\section*{Frenkel shear strength and the sinusoidal $\gamma$-surface}

\subsection*{Statement}

Two adjacent lattice planes of a crystal lie a distance $d$ apart. One slides rigidly over the other by a distance $x$ along a slip direction in which the crystal has the period $b$. If the energy of the slide contains no harmonic of this period beyond the first, and if its curvature at $x=0$ is set by the shear modulus $G$ of the slip system, then the shear stress that holds the slide at $x$ is
\begin{equation}
\tau(x)=\frac{Gb}{2\pi d}\,\sin\frac{2\pi x}{b}.
\label{eq:tau}
\end{equation}
Its largest value, the ideal shear strength of the model, is reached at $x=b/4$:
\begin{equation}
\tau_{\max}=\frac{Gb}{2\pi d}.
\label{eq:taumax}
\end{equation}
The energy per unit area of the slide is
\begin{equation}
\gamma(x)=\frac{Gb^{2}}{4\pi^{2}d}\left(1-\cos\frac{2\pi x}{b}\right),
\label{eq:gamma}
\end{equation}
and its maximum, the unstable fault energy, is reached at $x=b/2$:
\begin{equation}
\gamma_{\mathrm{us}}=\frac{Gb^{2}}{2\pi^{2}d}=\frac{b\,\tau_{\max}}{\pi}.
\label{eq:gus}
\end{equation}

For the slip system $\{110\}\langle1\bar10\rangle$ of a rock-salt crystal with cubic lattice parameter $a$ and elastic constants $C_{11}$, $C_{12}$, these results become
\begin{equation}
\tau_{\max}=\frac{C_{11}-C_{12}}{2\pi},\qquad
\gamma_{\mathrm{us}}=\frac{(C_{11}-C_{12})\,a}{2\sqrt2\,\pi^{2}}.
\label{eq:rocksalt}
\end{equation}

\subsection*{Conventions and premises}

The unit vector $\mathbf n$ is normal to the slip plane and the unit vector $\mathbf m$ points along the slip direction. The displacement $x$ is that of the upper plane relative to the lower one, counted positive along $\mathbf m$. The stress $\tau$ is the external force per unit area of slip plane that acts on the upper side along $\mathbf m$, with an opposite force on the lower side. The engineering shear strain is $g=x/d$. The modulus $G$ is defined by the energy per unit volume $W=Gg^{2}/2$ for a small simple shear $g$ of this slip system, all other strains being zero. The function $\gamma(x)$ is the energy per unit area of one gap between adjacent planes, with $\gamma(0)=0$. It is the section of the $\gamma$-surface along $\mathbf m$; the full surface gives the energy for every displacement vector in the slip plane.

The premises are as follows.
\begin{enumerate}
\item The lattice is static. Each plane moves as a rigid body along $\mathbf m$, and the spacing $d$ is held fixed.
\item The energy of the crystal is a sum over gaps between adjacent planes, each gap contributing $\gamma(x)$ per unit area.
\item The unslid crystal is free of stress and stable, so that $\gamma'(0)=0$ and $G>0$.
\item The energy $\gamma$ has the period $b$, the length of the shortest lattice translation along $\mathbf m$, and its Fourier series ends with the first harmonic.
\end{enumerate}

\subsection*{Proof of the general result}

\paragraph{Step 1: stress as a derivative of energy.}
Let the slide increase slowly from $x$ to $x+\mathrm dx$. The external forces do the work $\tau\,\mathrm dx$ per unit area. The planes are rigid and the motion is slow, so this work is stored in the gap as $\mathrm d\gamma$. Therefore
\begin{equation}
\tau(x)=\frac{\mathrm d\gamma}{\mathrm dx}.
\label{eq:work}
\end{equation}

\paragraph{Step 2: form of the energy.}
By premise 4 the energy can be written as
\begin{equation}
\gamma(x)=c_0+c_1\cos\frac{2\pi x}{b}+s_1\sin\frac{2\pi x}{b}.
\end{equation}
The condition $\gamma(0)=0$ gives $c_0=-c_1$. The condition $\gamma'(0)=0$ gives $2\pi s_1/b=0$, hence $s_1=0$. With $A=-c_1$ there remains
\begin{equation}
\gamma(x)=A\left(1-\cos\frac{2\pi x}{b}\right).
\label{eq:formA}
\end{equation}
One constant is left to be determined.

\paragraph{Step 3: the constant from the shear modulus.}
Let every plane of the crystal slide by the same small $x$ over the plane below it. Ions at height $kd$ are then displaced by $kx$, which is a homogeneous simple shear with $g=x/d$. A column of unit cross-section and height $d$ contains one gap, so the energy per unit volume is $\gamma(x)/d$. Equating it to the elastic energy to second order in $x$ gives
\begin{equation}
\frac{1}{d}\,\frac{\gamma''(0)\,x^{2}}{2}=\frac{G}{2}\,\frac{x^{2}}{d^{2}},
\qquad\text{so}\qquad
\gamma''(0)=\frac{G}{d}.
\label{eq:curv}
\end{equation}
From \eqref{eq:formA} the curvature is $\gamma''(0)=4\pi^{2}A/b^{2}$. Hence
\begin{equation}
A=\frac{Gb^{2}}{4\pi^{2}d},
\label{eq:A}
\end{equation}
which proves \eqref{eq:gamma}.

\paragraph{Step 4: strength and fault energy.}
Differentiating \eqref{eq:gamma} according to \eqref{eq:work} gives
\begin{equation}
\tau(x)=\frac{Gb^{2}}{4\pi^{2}d}\,\frac{2\pi}{b}\,\sin\frac{2\pi x}{b}
=\frac{Gb}{2\pi d}\,\sin\frac{2\pi x}{b},
\end{equation}
which is \eqref{eq:tau}. The sine has its maximum 1 at $x=b/4$, which proves \eqref{eq:taumax}. The cosine in \eqref{eq:gamma} has its minimum $-1$ at $x=b/2$, so $\gamma_{\mathrm{us}}$ is twice $A$, the first form of \eqref{eq:gus}. The second form follows on dividing $\gamma_{\mathrm{us}}$ by $\tau_{\max}$:
\begin{equation}
\frac{\gamma_{\mathrm{us}}}{\tau_{\max}}
=\frac{Gb^{2}}{2\pi^{2}d}\,\frac{2\pi d}{Gb}=\frac{b}{\pi}.
\end{equation}
The same value results from integrating the stress over half a period,
\begin{equation}
\gamma_{\mathrm{us}}=\int_0^{b/2}\tau(x)\,\mathrm dx
=\tau_{\max}\,\frac{b}{2\pi}\,\bigl[-\cos\theta\bigr]_0^{\pi}
=\frac{b\,\tau_{\max}}{\pi},
\label{eq:integral}
\end{equation}
where $\theta=2\pi x/b$. This completes the proof.

\subsection*{Stability under a constant load}

\paragraph{Statement.}
Under a constant stress $\tau=s\,\tau_{\max}$ with $0\le s<1$, a gap has a stable position, and the energy per unit area needed to carry it over the next maximum is
\begin{equation}
\Delta(s)=\gamma_{\mathrm{us}}\left(\sqrt{1-s^{2}}-s\arccos s\right).
\label{eq:barrier}
\end{equation}
For $\tau>\tau_{\max}$ there is no position of equilibrium.

\paragraph{Proof.}
The energy of gap and load together is, per unit area, $\Phi(x)=\gamma(x)-\tau x$. Equilibrium requires $\Phi'(x)=0$, that is, $\sin\theta=s$. For $s>1$ this equation has no real solution. For $0\le s<1$ it has two solutions in the interval $0\le\theta\le\pi$,
\begin{equation}
\theta_1=\arcsin s,\qquad \theta_2=\pi-\arcsin s.
\end{equation}
The curvature $\Phi''=\gamma''$ is proportional to $\cos\theta$ with a positive factor. It is positive at $\theta_1$, a minimum, and negative at $\theta_2$, a maximum. The stable branch therefore ends at $x=b/4$, where the stress reaches $\tau_{\max}$.

The minimum and the maximum of $\Phi$ approach each other as the load rises, and at $s=1$ they merge into a level inflection at $x=b/4$. The curves show $\Phi/\gamma_{\mathrm{us}}$ against $x/b$, each at a fixed load fraction $s=\tau/\tau_{\max}$; in these scaled variables they hold for any $G$, $b$ and $d$.

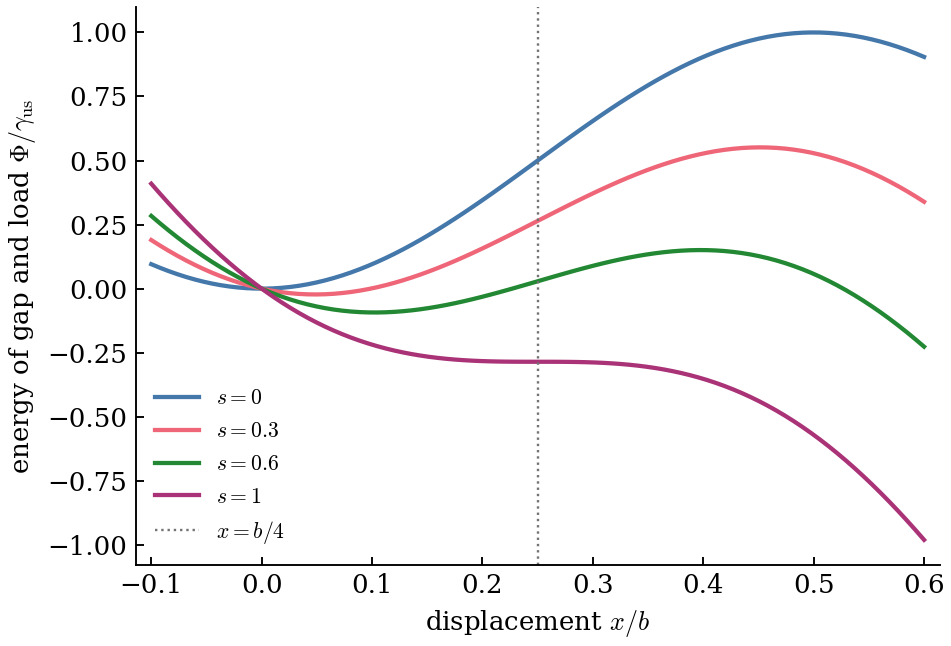

The barrier is $\Delta=\Phi(x_2)-\Phi(x_1)$. With $A=\gamma_{\mathrm{us}}/2$, the load term is $\tau x=s\,\tau_{\max}\,b\theta/(2\pi)=As\theta$. Since $\cos\theta_1=\sqrt{1-s^{2}}=-\cos\theta_2$,
\begin{equation}
\Delta=A\left[\cos\theta_1-\cos\theta_2-s(\theta_2-\theta_1)\right]
=A\left[2\sqrt{1-s^{2}}-s(\pi-2\arcsin s)\right].
\end{equation}
The identity $\pi-2\arcsin s=2\arccos s$ turns this into \eqref{eq:barrier}.

At $s=0$ the barrier equals $\gamma_{\mathrm{us}}$. Its derivative is $\mathrm d\Delta/\mathrm ds=-\gamma_{\mathrm{us}}\arccos s$, which is negative for $0\le s<1$, so the barrier falls steadily as the load rises. To find how it vanishes, set $s=\cos\varphi$. Then $\Delta/\gamma_{\mathrm{us}}=\sin\varphi-\varphi\cos\varphi=\varphi^{3}/3+O(\varphi^{5})$, while $1-s=\varphi^{2}/2+O(\varphi^{4})$. To leading order as $s\to1$,
\begin{equation}
\Delta\simeq\frac{2\sqrt2}{3}\,\gamma_{\mathrm{us}}\,(1-s)^{3/2}.
\label{eq:threehalf}
\end{equation}

\subsection*{What depends on the sinusoid}

\paragraph{Statement.}
Add a second harmonic to the energy and keep $G$, $b$ and $d$ fixed. The values of $\tau_{\max}$ and $\gamma_{\mathrm{us}}$ then change in first order of its relative amplitude, but the relation $\gamma_{\mathrm{us}}=b\,\tau_{\max}/\pi$ changes in second order.

\paragraph{Proof.}
Let
\begin{equation}
\gamma(x)=A_1(1-\cos\theta)+A_2(1-\cos2\theta),\qquad r=\frac{A_2}{A_1},
\end{equation}
with $A_1>0$ and $|r|<1/4$. The derivative with respect to $\theta$ is $A_1\sin\theta\,(1+4r\cos\theta)$. The bracket is positive, so the energy still rises from $\theta=0$ to $\theta=\pi$ and has its maximum at $x=b/2$. There the second harmonic vanishes, and $\gamma_{\mathrm{us}}$ is twice $A_1$.

The curvature condition \eqref{eq:curv} now reads $A_1+4A_2=A$, with $A$ from \eqref{eq:A}. Hence
\begin{equation}
\gamma_{\mathrm{us}}=\frac{Gb^{2}}{2\pi^{2}d}\,\frac{1}{1+4r}.
\label{eq:secondharm}
\end{equation}
The relative change is $-4r$ in first order.

The stress is $\tau=(2\pi A_1/b)(\sin\theta+2r\sin2\theta)$. Near its maximum put $\theta=\pi/2-\delta$. The bracket becomes
\begin{equation}
\cos\delta+2r\sin2\delta
=1-\frac{\delta^{2}}{2}+4r\delta+\dots,
\end{equation}
which is largest at $\delta=4r$ to leading order and has there the value $1+8r^{2}$. Therefore
\begin{equation}
\frac{b\,\tau_{\max}}{\pi}=2A_1\left(1+8r^{2}+\dots\right)
=\gamma_{\mathrm{us}}\left(1+8r^{2}+\dots\right).
\label{eq:robust}
\end{equation}
Since $2A_1$ changes by the relative amount $-4r$ in first order, $\tau_{\max}$ does the same, and the change cancels in the ratio. This proves the statement.

For an energy of any smooth shape with $\gamma(0)=0$ and $\gamma(b/2)=\gamma_{\mathrm{us}}$ a bound remains. The integral of $\tau$ from $0$ to $b/2$ equals $\gamma_{\mathrm{us}}$ and cannot exceed $\tau_{\max}b/2$, so
\begin{equation}
\tau_{\max}\ge\frac{2\gamma_{\mathrm{us}}}{b}.
\end{equation}

\subsection*{One sliding gap and a uniform shear}

Premise 2 lets the same function $\gamma$ describe a uniform shear, in which every gap slides, and a single fault, in which one gap slides between two rigid half-crystals. Its role is seen by relaxing it. Let the energy be a sum over pairs of planes, and let $\phi_n(u)$ be the energy per unit area of two planes $n$ spacings apart whose relative displacement from the perfect crystal is $u$. Let each $\phi_n$ have a stationary point at $u=0$.

In a uniform shear with displacement $x$ per gap, such a pair is displaced by $nx$, and there is one such pair for each gap. The energy per gap is the sum of $\phi_n(nx)$ over $n$, measured from the unslid crystal, and \eqref{eq:curv} becomes
\begin{equation}
\frac{G}{d}=\sum_{n\ge1}n^{2}\phi_n''(0).
\label{eq:uniform}
\end{equation}
In a single fault, all pairs that straddle the sliding gap are displaced by $x$. There are $n$ pairs of separation $n$ that do so, because the lower plane can be any of the $n$ planes next to the gap on its lower side. The curvature of the fault energy is thus
\begin{equation}
\gamma_{\mathrm{fault}}''(0)=\sum_{n\ge1}n\,\phi_n''(0)
=\frac{G}{d}-\sum_{n\ge2}n(n-1)\,\phi_n''(0).
\label{eq:cut}
\end{equation}
The last sum vanishes when planes beyond adjacent ones do not interact, which is premise 2.

\subsection*{Rock salt: geometry and modulus of $\{110\}\langle1\bar10\rangle$}

\paragraph{Geometry.}
Take $\mathbf n=(1,1,0)/\sqrt2$ and $\mathbf m=(1,-1,0)/\sqrt2$. The ions of rock salt occupy the points $(a/2)(h_1,h_2,h_3)$ with integer $h_i$, cations where $h_1+h_2+h_3$ is even and anions where it is odd. The height of an ion along $\mathbf n$ is $(h_1+h_2)\,a/(2\sqrt2)$, so adjacent planes are separated by
\begin{equation}
d=\frac{a}{2\sqrt2}.
\end{equation}
A lattice translation must take cations into cations and therefore has an even sum of indices. Along $\mathbf m$ the candidates are $(a/2)(h,-h,0)$, whose sum is zero for every integer $h$. The shortest has $h=1$ and the length
\begin{equation}
b=\frac{a}{\sqrt2},\qquad\text{so}\qquad d=\frac b2.
\end{equation}
Translations within the plane have the form $(a/2)(h,-h,h_3)$ with even $h_3$. They span a rectangular cell with the sides $b$ and $a$. Its volume up to the next plane is $abd=a^{3}/4$. The cubic cell of volume $a^3$ holds four cations and four anions, so each plane carries one ion pair per area $ab$.

\paragraph{Modulus.}
The simple shear $g$ has the symmetric strain tensor
\begin{equation}
\boldsymbol\varepsilon=\frac g2\left(\mathbf n\mathbf m^{\mathsf T}+\mathbf m\mathbf n^{\mathsf T}\right)
=\frac g2\begin{pmatrix}1&0&0\\0&-1&0\\0&0&0\end{pmatrix}.
\end{equation}
In the cubic axes it has no off-diagonal element, so $C_{44}$ does not enter. The elastic energy per unit volume is
\begin{equation}
W=\frac{C_{11}}2\left(\varepsilon_{11}^{2}+\varepsilon_{22}^{2}\right)+C_{12}\,\varepsilon_{11}\varepsilon_{22}
=\frac{C_{11}-C_{12}}{4}\,g^{2}.
\end{equation}
Comparison with $W=Gg^{2}/2$ gives
\begin{equation}
G=\frac{C_{11}-C_{12}}2.
\label{eq:G}
\end{equation}
The corresponding stress tensor is $Gg\,\mathrm{diag}(1,-1,0)$. Its traction on the slip plane is $Gg\,\mathbf m$, which has no component along $\mathbf n$. To first order in $g$, holding $d$ fixed therefore requires no normal stress.

The ions follow this strain without an additional shift of the two sublattices. Each ion of rock salt is a centre of inversion, and a homogeneous strain preserves this symmetry. The force on an ion changes sign under inversion and must therefore vanish. The elastic constants thus describe the rigid slide that was used in Step 3.

\paragraph{Result.}
Inserting $d=b/2$ in \eqref{eq:taumax} and \eqref{eq:gus} gives $\tau_{\max}=G/\pi$ and $\gamma_{\mathrm{us}}=Gb/\pi^{2}$. With \eqref{eq:G} and $b=a/\sqrt2$ these are the two formulas in \eqref{eq:rocksalt}. The strength is reached at the shear strain $b/(4d)=1/2$.

\subsection*{Numerical illustration: MgO $\{110\}\langle1\bar10\rangle$}

The compiled elastic constants of MgO are $C_{11}=306$~GPa and $C_{12}=95$~GPa (listed by Råsander, 2015; temperature not stated). They are used as the constants of the static model crystal. Its lattice parameter is assumed to be $a=4.2$~\AA. The geometry gives $d=1.48$~\AA{} and $b=2.97$~\AA, and \eqref{eq:G} gives $G=106$~GPa.

The ideal shear strength of the model is
\begin{equation}
\tau_{\max}=\frac{G}{\pi}=33.6\ \mathrm{GPa}.
\end{equation}
It does not depend on the assumed lattice parameter, since the ratio $b/d$ is the same for every $a$. The unstable fault energy does depend on it:
\begin{equation}
\gamma_{\mathrm{us}}=\frac{b\,\tau_{\max}}{\pi}=3.17\ \mathrm{J/m^{2}}.
\end{equation}
Multiplied by the area $ab$, this is 2.47~eV per ion pair of the sliding plane.

The choice of modulus matters. The same source lists $C_{44}=157$~GPa. Using it in place of $G$ would multiply both results by 1.49.

Under an applied shear stress of 10~GPa the load fraction is $s=0.298$. The stable displacement is $x_1=(b/2\pi)\arcsin s=0.143$~\AA, and \eqref{eq:barrier} gives a remaining barrier of 1.83~J/m$^{2}$ for the rigid slide of the whole plane.